**Student:** You want the water profile ahead of a crack that runs along a silica to titanium nitride interface. That calls for a differential equation. How small can a model be and still give the exact answer?

**Lecturer:** One basis function. First the premises. The crack front is straight and moves at constant speed $v>0$. Let $x$ be the distance ahead of the tip, measured in the frame that moves with it, and $c(x)$ the mobile water per interface area. Water diffuses along the interface with constant $D$, is trapped irreversibly at the rate $kc$, and does not leave the interface in any other way. The tip holds $c(0)=c_0$, and $c\to0$ far ahead. The profile is steady in the tip's frame.

My model allows one shape,

$$c(x)=c_0e^{-sx},\qquad s>0 .$$

The one unknown is $s$, so I need one equation: the water budget of the whole region ahead.

**Student:** Then write the budget. I expect the motion to push water forward.

**Lecturer:** Seen from the tip, the interface and its water drift backwards at speed $v$. The flux towards positive $x$ in this frame is therefore

$$j=-D\frac{dc}{dx}-vc .$$

At the tip it equals $j(0)=(Ds-v)c_0$, and far ahead it vanishes. The mobile water ahead, per length of crack front, is

$$N=\int_0^\infty c_0e^{-sx}\,dx=\frac{c_0}{s}.$$

In the steady state the inflow equals the trapping, $j(0)=kN$. Hence

$$Ds-v=\frac{k}{s}\quad\Longrightarrow\quad Ds^2-vs-k=0 .$$

For $k>0$ the two roots have the negative product $-k/D$, so exactly one is positive:

$$\boxed{s=\frac{v+\sqrt{v^2+4kD}}{2D}}$$

For $k=0$ the roots are $0$ and $v/D$. The first does not decay, so $s=v/D$ and the decay length is $D/v$.

**Student:** I object. You balanced the total. A profile can have the right total and still violate the local balance.

**Lecturer:** For a general trial shape, that objection holds. Test this one. The local steady equation is $Dc''+vc'-kc=0$, where primes mean $d/dx$. Put the exponential into its left side:

$$Dc''+vc'-kc=(Ds^2-vs-k)\,c_0e^{-sx}.$$

The error at each point is the same bracket times a positive function. Its integral is the bracket times $c_0/s$. If the integral vanishes, the bracket vanishes, and then so does the error at every $x$. That is why one function is enough here.

**Student:** Fine, it is a solution. Is it the solution?

**Lecturer:** The local equation is linear and of second order, so its general solution has two terms:

$$c=Ae^{-sx}+Be^{rx},\qquad r=\frac{-v+\sqrt{v^2+4kD}}{2D}\ge0 .$$

The second term grows for $k>0$ and is constant for $k=0$. Vanishing water far ahead requires $B=0$, and the tip condition gives $A=c_0$. The general statement and the one-function model coincide.

**Student:** Now numbers, please.

**Lecturer:** Take a model interface with a given crack speed of 1 nm/s. I assume $D=$ 100 nm²/s, $k=$ 0.02 s⁻¹ and $c_0=$ 1 nm⁻². The results belong to this model and are not measured properties of the two films. The formula gives $s=$ 0.0200 nm⁻¹, a decay length of 50 nm. Without trapping the length would be $D/v=$ 100 nm.

The budget per length of crack front reads:

- diffusion forward from the tip, $Dsc_0$: 2 nm⁻¹ s⁻¹
- water overtaken by the tip, $vc_0$: 1 nm⁻¹ s⁻¹
- water trapped ahead, $kN$: 1 nm⁻¹ s⁻¹

The first entry equals the sum of the other two.

**Student:** You used your own $s$ to check your own $s$. Can you solve the full equation without it?

**Lecturer:** Yes. Measure distance by $\xi=vx/D$ and set $\kappa=kD/v^2$, here 2. With $u=c/c_0$ the local equation becomes

$$\frac{d}{d\xi}\begin{pmatrix}u\\u'\end{pmatrix}=M\begin{pmatrix}u\\u'\end{pmatrix},\qquad M=\begin{pmatrix}0&1\\ \kappa&-1\end{pmatrix},$$

where the prime on $u$ means $d/d\xi$. Let $T(\xi)=e^{M\xi}$, with rows and columns numbered from 1. Starting from $u(0)=1$ and an unknown slope $p$,

$$u(\xi)=T_{11}(\xi)+p\,T_{12}(\xi).$$

I place the condition $u=0$ at a distance of 1000 nm, which is $\xi=\Xi$. This fixes

$$p=-\frac{T_{11}(\Xi)}{T_{12}(\Xi)} .$$

No exponential shape and no formula for $s$ has entered. The slope comes out as $p=$ −2, while the one-function model predicts $-sD/v=$ −2. The profiles compare as follows.

| $x$ (nm) | $c/c_0$, one function | $c/c_0$, full equation | $c/c_0$, one function with $k=0$ |
|---|---|---|---|
| 50 | 0.368 | 0.368 | 0.607 |
| 100 | 0.135 | 0.135 | 0.368 |
| 200 | 0.0183 | 0.0183 | 0.135 |

**Student:** I have a shortcut. Motion alone gives $s=v/D$. Trapping alone, at $v\to0$, gives $s=\sqrt{k/D}$. Both shorten the profile, so I add them.

**Lecturer:** Both limits are right. Put your sum $s_+=v/D+\sqrt{k/D}$ into the bracket:

$$Ds_+^2-vs_+-k=v\sqrt{k/D}>0\qquad(v,k>0).$$

Inflow then exceeds trapping by $c_0v\sqrt{k/D}/s_+$, which is 0.586 nm⁻¹ s⁻¹ in our model. Water would accumulate ahead of the tip, so your profile is not steady. It is also too steep: its length is 41.4 nm, against the correct 50 nm.

**Student:** One last objection. A faster crack carries its wet tip forward faster. Surely the water reaches further ahead of it?

**Lecturer:** Differentiate the quadratic with respect to $v$ at fixed $D$ and $k$:

$$(2Ds-v)\frac{ds}{dv}=s\quad\Longrightarrow\quad \frac{ds}{dv}=\frac{s}{\sqrt{v^2+4kD}}>0 .$$

So $s$ rises and the length $1/s$ falls. Double the speed in our model, and the length drops from 50 nm to 36.6 nm. The tip overtakes water that has had less time to diffuse away from it.

The decay length $1/s$ falls throughout as the crack speeds up, passing from the trapping limit $\sqrt{D/k}$ to the motion limit $D/v$. The plot shows it against $v$ at fixed $D=$ 100 nm²/s and $k=$ 0.02 s⁻¹, together with both limits and the length $1/s_+$ from your added rates. Your sum stays below the full result and misses it most visibly where the two limits cross.

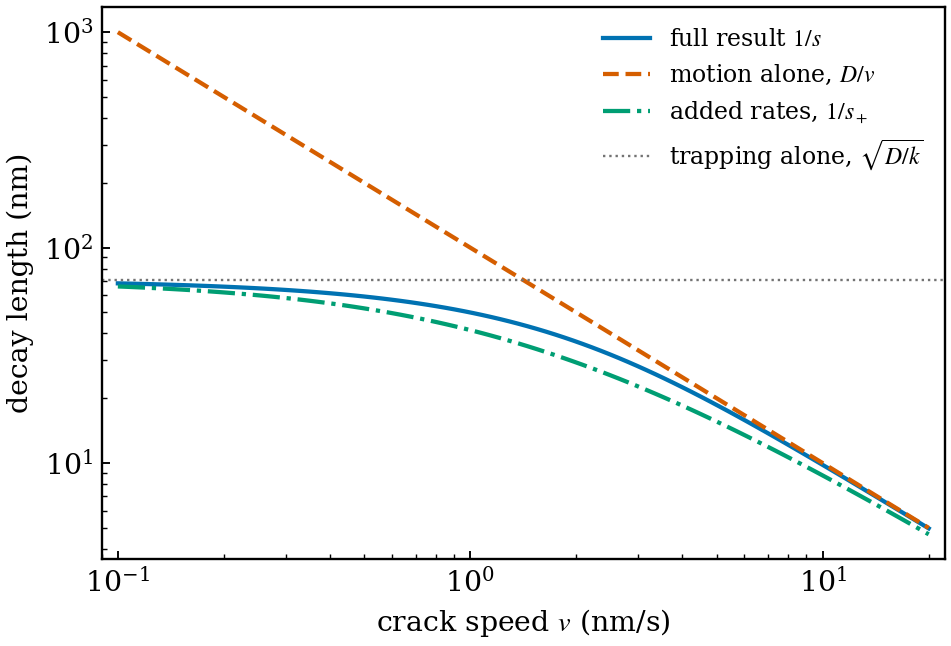

**Student:** So the budget selects $s$, and the exponential shape turns that single budget into a balance at every point.

**Lecturer:** Yes. With constant $D$, $k$, $v$ and $c_0$, and no water far ahead, that one function is the complete steady profile.